# How the temperature coefficient of an Al line responds to six changes

## Question

An aluminium line is held at $T_0$ = 450 K. Its resistance is $R=\rho L/S$, with resistivity $\rho$, length $L$ and cross-section $S$. We define its temperature coefficient as the local slope $\alpha=d\ln R/dT$. Does $\alpha$ rise or fall, and by how much, when one condition is changed?

## Baseline model

The baseline line has fixed dimensions, and its resistivity is the phonon term of the Bloch-Grüneisen law:

$$\rho_{\rm ph}=\frac{K}{\Theta}\,\frac{J(y)}{y^5},\qquad J(y)=\int_0^y\frac{x^5\,dx}{4\sinh^2(x/2)},\qquad y=\frac{\Theta}{T}.\tag{1}$$

The scattering strength $K$ and the characteristic temperature $\Theta$ are taken to be independent of $T$. We identify $\Theta$ with the Debye temperature of Al, 428 K (compiled value listed by Wikipedia). All results below belong to this model.

Since $d\ln y/d\ln T=-1$, differentiating (1) gives

$$\alpha=\frac{n}{T},\qquad n\equiv\frac{\partial\ln\rho_{\rm ph}}{\partial\ln T}=5-\frac{y^6}{4\sinh^2(y/2)\,J(y)}.\tag{2}$$

For $T>\Theta$ we expand in $y$. The integrand is $x^3-x^5/12+x^7/240-\dots$, which converges for $|x|<2\pi$. Integrating term by term,

$$\rho_{\rm ph}=\frac{KT}{4\Theta^2}\left(1-\frac{y^2}{18}+\frac{y^4}{480}-\dots\right).$$

The logarithmic derivative is $n=1+y^2/9+O(y^4)$, so to order $y^2$

$$\alpha\simeq\frac1T\left(1+\frac{\Theta^2}{9T^2}\right).\tag{3}$$

At $T_0$, where $y$ = 0.951, equation (3) gives $n$ = 1.101 and the baseline coefficient $\alpha_0$ = 0.002446 K⁻¹. Equation (2), with the integral evaluated numerically, gives 0.002442 K⁻¹, so (3) is high by 0.16 %.

Two sensitivities follow from (3):

$$\frac{\partial\ln\alpha}{\partial\ln\Theta}=s,\qquad\frac{\partial\ln\alpha}{\partial\ln T}=-(1+s),\qquad s=\frac{2y^2}{9+y^2}.$$

At the baseline, $s$ = 0.183.

## Predictions by reasoning

Each change starts from the baseline.

**1. Heat the line to 500 K.** Both terms of (3) decrease, the first as $1/T$ and the second as $1/T^3$. Therefore $\alpha$ falls, and by more than the 10 % that the factor $1/T$ gives by itself.

**2. Soften the lattice.** Lower $\Theta$ by an assumed 10 % at fixed $K$. The leading term of the resistivity, $KT/4\Theta^2$, rises, but its constant factor drops out of the logarithmic derivative. What remains is the correction $y^2/9$ in (3), which shrinks. So $\alpha$ falls, and the sensitivity $s$ gives a linear estimate of 1.8 % for the drop.

**3. Strengthen the phonon scattering.** Raise $K$ by an assumed 20 %. The resistivity and its slope $d\rho/dT$ grow by the same factor, so $\alpha$ is unchanged.

**4. Add defect scattering.** Represent the defects and boundaries of a narrow line by a temperature-independent term $\rho_0$, added according to Matthiessen's rule: $\rho=\rho_0+\rho_{\rm ph}$. Assume $r=\rho_0/\rho_{\rm ph}(T_0)$ = 0.2. The slope stays the same while the resistivity grows, so $\alpha$ falls:

$$\alpha=\frac{\alpha_0}{1+r}.$$

**5. Let the dimensions expand.** Take free, isotropic expansion with linear coefficient $a=d\ln L/dT$, and keep $\rho(T)$ as in (1). We use $a$ = 23.1 ppm/K (compiled value at 293 K, Kaye and Laby Online, NPL) and assume that it holds at $T_0$. Since $S\propto L^2$, the ratio $L/S$ decreases on heating, and $\alpha$ falls:

$$\alpha=\alpha_0-a.$$

**6. Let $\Theta$ follow the volume.** Take $\Theta\propto V^{-\gamma}$ for the volume $V\propto L^3$ of change 5, with an assumed Grüneisen parameter $\gamma$ = 2. Keep $K$ and $\Theta(T_0)$ at their baseline values, and leave out the factor $L/S$ to isolate this effect. Heating now softens the lattice, $d\ln\Theta/dT=-3\gamma a$, which adds resistivity, so $\alpha$ rises. Equation (1) is $1/\Theta$ times a function of $T/\Theta$, hence $\partial\ln\rho_{\rm ph}/\partial\ln\Theta=-(1+n)$. The chain rule gives

$$\alpha=\alpha_0+3\gamma a\,(1+n).$$

## Calculation

The resistivity column uses (1). The last two columns take $n$ from the expansion (3) and from the full integral (2), each relative to its own baseline.

| Change | Change of $\rho$ (%) | Change of $\alpha$ from (3) (%) | Change of $\alpha$ from (2) (%) |
|---|---|---|---|
| 1. Higher $T$ | +12.2 | -11.56 | -11.52 |
| 2. Lower $\Theta$ | +24.6 | -1.74 | -1.68 |
| 3. Larger $K$ | +20.0 | 0 | 0 |
| 4. Added $\rho_0$ | +20.0 | -16.67 | -16.67 |
| 5. Expanding dimensions | 0 | -0.94 | -0.95 |
| 6. Volume-dependent $\Theta$ | 0 | +11.90 | +11.91 |

Every sign agrees with the prediction, and the largest difference between the last two columns is 0.051 percentage points.

The temperature coefficient $\alpha$ is plotted against $T$ for the baseline and for each change, with $n$ from (3) and with $\rho_0$, $a$ and $\gamma$ held at their values at $T_0$ = 450 K. Change 1 is a step down the baseline curve to 500 K, and change 3 leaves that curve unchanged. Changes 2 and 5 lie just below the baseline, whereas change 4 lowers $\alpha$ and change 6 raises it by much more over the whole range.

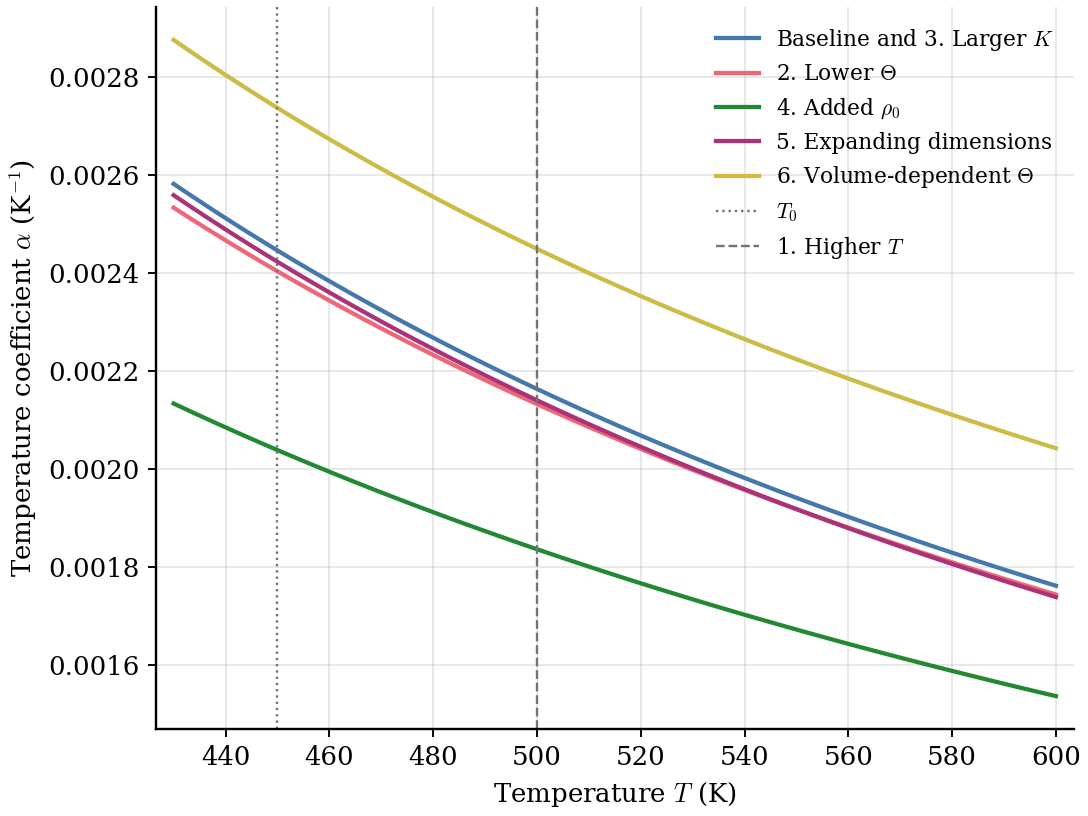

## Consequences

- In change 2 the relative shift of $\rho$ is more than ten times that of $\alpha$, and has the opposite sign.
- Changes 3 and 4 raise the resistivity equally, but $\alpha$ tells them apart. The product $\rho\alpha=d\rho/dT$ grows with $K$ and is independent of $\rho_0$.
- When changes 5 and 6 act together, their shifts add: $\alpha-\alpha_0=a\,[3\gamma(1+n)-1]$. Expansion therefore raises $\alpha$ if $\gamma$ exceeds $1/[3(1+n)]$ = 0.159. For the assumed $\gamma$, with $n$ from (3), the net change is +11.0 %.